# Speed divided by step length

To compute how an electron leaves a tiny device through a wire, one can replace the continuous wire by a row of points, a distance $a$ apart. In a steady outflow, the electron leaves the last point of the device at a rate equal to its speed $v$ divided by $a$. Multiplied by $\hbar$, this rate becomes an energy, the broadening:

$$\Gamma=\frac{\hbar v}{a}$$

Here are three such model wires, each uniform, free of scattering and joined to the device without a weak link. The energy is counted from the lowest value at which a wave can travel along the wire. The mass $m$ sets how readily the electron speeds up, and $m_0$ is the mass of a free electron.

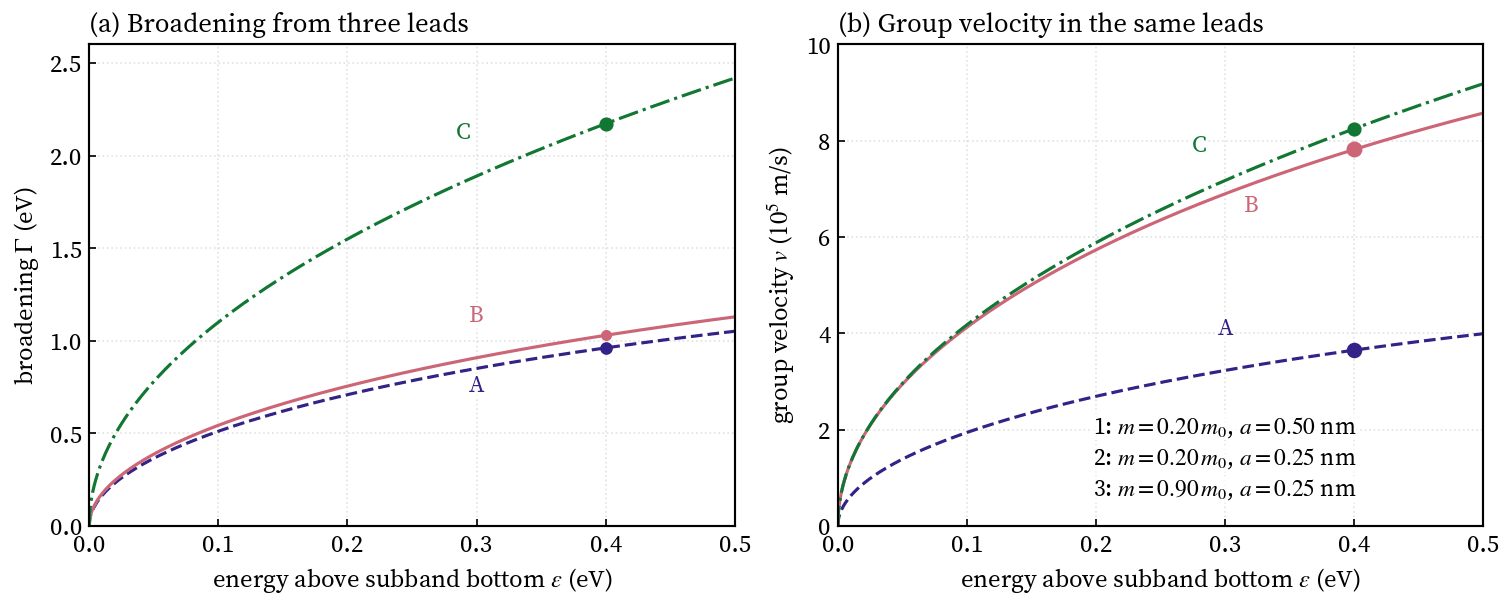

The list in the right panel doesn't say which wire is which curve, but the law does. Take the dots on B. The right panel gives about $7.8\times10^5$ m/s, or 0.78 nm per femtosecond; the left gives about 1.03 eV. With $\hbar=0.658$ eV fs,

$$a=\frac{\hbar v}{\Gamma}\approx\frac{0.658\times0.78}{1.03}\ \text{nm}\approx0.50\ \text{nm},$$

so B is wire 1. The same sum for A and C gives one shared spacing, and the right panel then shows which of the two carries the heavier electron.

Now compare the panels. A and B run close together on the left because B's electron is roughly twice as fast but has twice as far to go to the next point. B and C run close together on the right because they describe the same electron, sampled at different spacings. Their broadenings differ because $\Gamma$ depends on the spacing chosen for the calculation as well as on the wire.

**A new case.** Keep C's electron at 0.4 eV, but halve its spacing to 0.125 nm. What is $\Gamma$? The speed will barely change, so double the height of C's dot on the left.

The full formula gives 4.40 eV, slightly more than double. The small gap between B and C on the right shows why: coarser spacing slows the wave a little, and finer spacing restores some of that speed.